# Allocating gate width against threshold mismatch

A circuit margin depends on several transistors, and each transistor's threshold voltage deviates at random from its design value. A wider gate reduces the deviation, but the total width is limited. For fixed margin sensitivities $S_i$, a common gate length $L$ and a fixed total width $W$, the margin variance is least when

$$
W_i = W\,\frac{|S_i|}{\sum_j |S_j|},
\qquad
\sigma_{M,\min}^2=\frac{A_{VT}^2}{L\,W}\Big(\sum_i |S_i|\Big)^2 .
$$

The derivation below finds this allocation, proves that it is the global minimum, and gives the cost of any other allocation. The result is then applied to the write margin of an SRAM cell.

## 1. Premises and conventions

**Thresholds.** There are $n$ transistors. For each one, $V_i$ is the magnitude of its threshold voltage, so that a larger $V_i$ means a device that is harder to turn on, whether it is n-channel or p-channel. The deviation of $V_i$ from its design value is $\delta_i$. The deviations have zero mean and are independent of each other.

**Mismatch law.** The variance of a single device's threshold follows the Pelgrom area law,

$$
\sigma_i^2=\langle\delta_i^2\rangle=\frac{A_{VT}^2}{W_i L},
$$

with the same coefficient $A_{VT}$ for all devices. Here $A_{VT}$ refers to one device. If a coefficient $A_\Delta$ is instead defined by the threshold difference of two identical, independent devices, that difference has variance $2\sigma_i^2=A_\Delta^2/(W_iL)$. The conversion is therefore $A_{VT}=A_\Delta/\sqrt2$.

**Linear margin.** The margin $M$ is a voltage, and it responds linearly to the deviations:

$$
M=M_0+\sum_{i=1}^n S_i\,\delta_i,
\qquad S_i=\frac{\partial M}{\partial V_i}.
$$

The sensitivities $S_i$ are dimensionless and may have either sign. They and the mean margin $M_0$ are held fixed while the widths are varied.

**Width budget.** The widths are continuous and positive, and they satisfy $\sum_i W_i=W$. Each device in the budget has $S_i\neq0$. A device with $S_i=0$ adds nothing to the variance, and its width is set aside before $W$ is defined.

## 2. The margin variance

Subtract the mean and square:

$$
\sigma_M^2=\Big\langle\Big(\sum_i S_i\delta_i\Big)^2\Big\rangle
=\sum_i S_i^2\langle\delta_i^2\rangle+\sum_{i\neq j}S_iS_j\langle\delta_i\delta_j\rangle .
$$

Independence and zero mean give $\langle\delta_i\delta_j\rangle=\langle\delta_i\rangle\langle\delta_j\rangle=0$ for $i\neq j$. The second sum vanishes. Inserting the area law in the first sum yields

$$
\sigma_M^2=\frac{A_{VT}^2}{L}\sum_i\frac{S_i^2}{W_i}.
$$

The signs of the sensitivities have dropped out. It is convenient to write $a_i=|S_i|>0$ and $T=\sum_i a_i$. The task is to minimise

$$
F(W_1,\dots,W_n)=\sum_i\frac{a_i^2}{W_i}
\qquad\text{subject to}\qquad \sum_i W_i=W .
$$

## 3. Finding the candidate

Introduce a Lagrange multiplier $\lambda$ for the width budget:

$$
\Lambda=\sum_i\frac{a_i^2}{W_i}+\lambda\Big(\sum_i W_i-W\Big).
$$

Setting the derivative with respect to $W_i$ to zero gives

$$
-\frac{a_i^2}{W_i^2}+\lambda=0
\quad\Longrightarrow\quad
W_i=\frac{a_i}{\sqrt\lambda}.
$$

The multiplier is positive because $a_i^2/W_i^2$ is positive, and the positive root is taken because widths are positive. Summing over all devices fixes the multiplier:

$$
W=\frac{T}{\sqrt\lambda}
\quad\Longrightarrow\quad
\sqrt\lambda=\frac{T}{W},
\qquad
W_i^*=W\,\frac{a_i}{T}.
$$

The condition has a direct reading. The quantity $a_i^2/W_i^2$ is the reduction of $F$ per unit of width added to device $i$. If two devices had different values, moving a little width to the device with the larger value would lower the variance. At the stationary point all these values are equal, and no such move is left.

The power of $a_i$ also follows from this balance. The variance contribution contains $a_i^2$, but the benefit of extra width falls as $1/W_i^2$. Equal benefits therefore require equal $a_i/W_i$, which makes the width proportional to the first power of the sensitivity.

## 4. Proof that it is the global minimum

A stationary point need not be a minimum. The following identity settles the question for all allowed widths at once. Define the width fractions

$$
w_i=\frac{W_i}{W},\qquad w_i^*=\frac{a_i}{T},
\qquad \sum_i w_i=\sum_i w_i^*=1 .
$$

Expand a sum of squares that measures the departure from the candidate:

$$
\sum_i\frac{(w_i-w_i^*)^2}{w_i}
=\sum_i w_i-2\sum_i w_i^*+\sum_i\frac{(w_i^*)^2}{w_i}
=\sum_i\frac{(w_i^*)^2}{w_i}-1 .
$$

Since $a_i=T\,w_i^*$ and $W_i=W\,w_i$, the function to be minimised is

$$
F=\frac{T^2}{W}\sum_i\frac{(w_i^*)^2}{w_i}.
$$

Replacing the last sum by means of the expanded square gives

$$
\sigma_M^2=\frac{A_{VT}^2T^2}{LW}
\left[1+\sum_i\frac{(w_i-w_i^*)^2}{w_i}\right].
$$

Each term in the sum is non-negative because $w_i>0$. The bracket is therefore at least 1, and it equals 1 if and only if $w_i=w_i^*$ for every $i$. The candidate is the unique global minimum, and

$$
\boxed{\;\sigma_{M,\min}^2=\frac{A_{VT}^2}{LW}\Big(\sum_i|S_i|\Big)^2,
\qquad W_i^*=W\frac{|S_i|}{\sum_j|S_j|}\;}
$$

## 5. What the result says about a design

**Variance shares equal width shares.** At the optimum, device $i$ contributes

$$
\frac{A_{VT}^2a_i^2}{LW_i^*}
=\frac{A_{VT}^2\,a_iT}{LW}
=w_i^*\,\sigma_{M,\min}^2 .
$$

A device that occupies a third of the width budget thus causes a third of the margin variance. This gives a check for an existing design: compute each device's share of the variance and compare it with its share of the width. A device whose variance share exceeds its width share has $w_i^*>w_i$. To see this, divide its variance contribution by the total, which gives the share

$$
v_i=\frac{(w_i^*)^2/w_i}{Q},\qquad Q=\sum_j\frac{(w_j^*)^2}{w_j}\ge1 .
$$

The condition $v_i>w_i$ means $(w_i^*)^2>Q\,w_i^2\ge w_i^2$, so the device is narrower than its optimum.

**Width needed for a target.** Solving the minimum for $W$ gives the smallest total width that meets a required standard deviation $\sigma_{\rm req}$:

$$
W_{\rm req}=\frac{A_{VT}^2}{L\,\sigma_{\rm req}^2}\Big(\sum_i|S_i|\Big)^2 .
$$

**Equal widths.** With $W_i=W/n$, the variance is $A_{VT}^2\,n\sum_i a_i^2/(LW)$. Its ratio to the minimum is

$$
\rho=\frac{n\sum_i a_i^2}{\big(\sum_i a_i\big)^2}.
$$

The variance scales as $1/W$ at fixed width fractions. An equal-width design therefore needs $\rho$ times the total width to reach the same variance as the best allocation.

**Widths proportional to the squared sensitivity.** Consider the family $W_i=W a_i^p/\sum_j a_j^p$. Substitution into the variance gives

$$
\sigma_M^2=\frac{A_{VT}^2}{LW}
\Big(\sum_i a_i^{2-p}\Big)\Big(\sum_j a_j^{p}\Big).
$$

This expression is unchanged when $p$ is replaced by $2-p$. The choice $p=2$, which sizes each device by its squared sensitivity, therefore gives the same variance as $p=0$, which is the equal-width design. The optimum $p=1$ lies midway between them.

**Different mismatch coefficients.** Suppose that device $i$ has its own coefficient $A_i$. The variance becomes $\sum_i(A_iS_i)^2/(W_iL)$. This is the same minimisation with $a_i$ replaced by $A_i|S_i|$, so that

$$
W_i^*=W\frac{A_i|S_i|}{\sum_jA_j|S_j|},
\qquad
\sigma_{M,\min}^2=\frac{1}{LW}\Big(\sum_iA_i|S_i|\Big)^2 .
$$

**Role of the fixed sensitivities.** If the sensitivities vary with the widths, the derivative of $F$ gains a second term:

$$
\frac{\partial F}{\partial W_i}
=-\frac{S_i^2}{W_i^2}
+2\sum_j\frac{S_j}{W_j}\frac{\partial S_j}{\partial W_i}.
$$

A stationary point under the width budget needs the same derivative for every $i$. An allocation with $W_i\propto|S_i|$ makes the first term the same for all devices. It is then stationary if and only if the second term is also the same for all devices. Fixed sensitivities meet this condition because the second term is zero.

## 6. The write-limited cell

Take a six-transistor cell with n-channel pass gates and p-channel pull-ups. One storage node is high, and a write must pull it low through its pass gate while the bit line is low. The pull-up at that node supplies current that opposes the write.

Let $M$ be the write margin, positive for a successful write. In this model $M$ rises with the pass-gate current and falls with the pull-up current. At given terminal voltages, a larger threshold magnitude reduces the current of either device. Hence

$$
S_{PG}<0,\qquad S_{PU}>0 .
$$

The model sets the other sensitivities to zero and keeps the widths of the pull-down devices fixed. The two halves of the cell have mirrored widths, so the opposite write leads to the same optimisation. The budget for one half is $W=W_{PG}+W_{PU}$, and the general result becomes

$$
\frac{W_{PG}^*}{W_{PU}^*}=\frac{|S_{PG}|}{|S_{PU}|},
\qquad
\sigma_{M,\min}=\frac{A_{VT}\,(|S_{PG}|+|S_{PU}|)}{\sqrt{LW}} .
$$

The opposite signs do not reduce this sum. The two deviations are independent, so a weak pass gate is not systematically paired with a weak pull-up that would compensate for it.

**Cost of a different split.** For two devices, let $w$ be the pass-gate fraction and $w^*$ its optimum. The pull-up fraction is $1-w$, and its departure from the optimum has the same square. The bracket of Section 4 becomes

$$
1+(w-w^*)^2\left(\frac1w+\frac1{1-w}\right)
=1+\frac{(w-w^*)^2}{w(1-w)} .
$$

**A minimum pull-up width.** Suppose that the layout requires $W_{PU}\ge W_{\min}$, with $W_{PU}^*<W_{\min}<W$. With $W_{PG}=W-W_{PU}$, the slope of $F$ is

$$
\frac{dF}{dW_{PU}}=\frac{S_{PG}^2}{(W-W_{PU})^2}-\frac{S_{PU}^2}{W_{PU}^2}.
$$

The first term grows with $W_{PU}$, and the subtracted term shrinks. The slope therefore increases, and it is zero at $W_{PU}^*$. It is positive throughout the allowed range, so the best allowed choice is $W_{PU}=W_{\min}$, with the remaining width given to the pass gate.

**From variance to write failures.** Add the premise that the threshold deviations are Gaussian. A linear combination of independent Gaussian variables is Gaussian, so $M$ has mean $M_0$ and standard deviation $\sigma_M$. With $z=M_0/\sigma_M$, the probability of failure for this write direction is

$$
P_f=P(M<0)=\int_z^\infty\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt
=\frac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).
$$

The integrand is positive, so $P_f$ falls as $z$ rises. For fixed $M_0>0$, the allocation with the least variance also has the least failure probability.

## 7. Numerical illustration

Consider a model cell with gate length $L$ = 30 nm and a width budget $W$ = 150 nm for one pass gate and one pull-up. The assumed model parameters are:

- mismatch coefficient $A_{VT}$ = 1.5 mV µm, in the single-device convention
- sensitivities $S_{PG}$ = −0.8 and $S_{PU}$ = 0.4
- mean write margin $M_0$ = 160 mV

**Widths.** The sum of the sensitivity magnitudes is 1.20. The pass gate receives the fraction 0.667 of the budget, so

- $W_{PG}^*$ = 100 nm
- $W_{PU}^*$ = 50 nm

**Threshold deviations.** The area law gives a standard deviation of 27.4 mV for the pass gate and 38.7 mV for the pull-up. Multiplied by the sensitivity magnitudes, these become margin contributions of 21.9 mV and 15.5 mV. Their root sum of squares is

$\sigma_{M,\min}$ = 26.8 mV,

which agrees with the closed formula.

**Comparison.** The table keeps $L$, $W$, $M_0$ and the sensitivities fixed and changes the split of the width. The last row exchanges the two optimum widths.

| Allocation | $W_{PG}$ (nm) | $W_{PU}$ (nm) | $\sigma_M$ (mV) | $z$ | $P_f$ |
|---|---|---|---|---|---|
| Proportional to $\lvert S_i\rvert$ | 100 | 50 | 26.8 | 5.96 | 1.24 × 10⁻⁹ |
| Equal widths | 75 | 75 | 28.3 | 5.66 | 7.71 × 10⁻⁹ |
| Proportional to $S_i^2$ | 120 | 30 | 28.3 | 5.66 | 7.71 × 10⁻⁹ |
| Optimum widths exchanged | 50 | 100 | 32.9 | 4.87 | 5.62 × 10⁻⁷ |

The second and third rows have the same standard deviation, as the symmetry between $p$ and $2-p$ requires. Compared with equal widths, the best split lowers $\sigma_M$ by 5.13 percent and divides the model's failure probability by 6.22. An equal-width design would need a total width of 167 nm, instead of 150 nm, to reach the same $\sigma_M$.

The standard deviation $\sigma_M$ rises on both sides of its minimum at $W_{PG}$ = 100 nm, and it takes the equal-width value at both 75 nm and 120 nm, the latter being the split proportional to $S_i^2$. It is plotted against the pass-gate width, with the pull-up taking the rest of the budget $W$ = 150 nm, for fixed $L$ = 30 nm, $A_{VT}$ = 1.5 mV µm, $S_{PG}$ = −0.8 and $S_{PU}$ = 0.4.

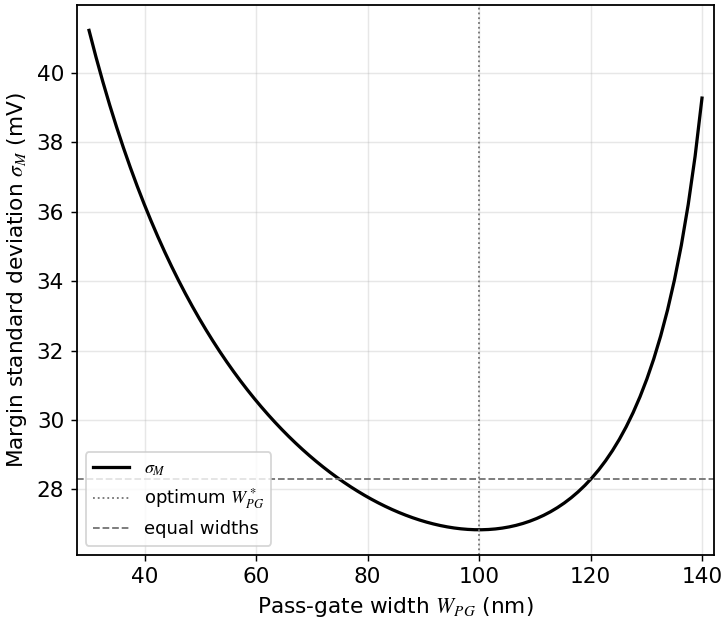

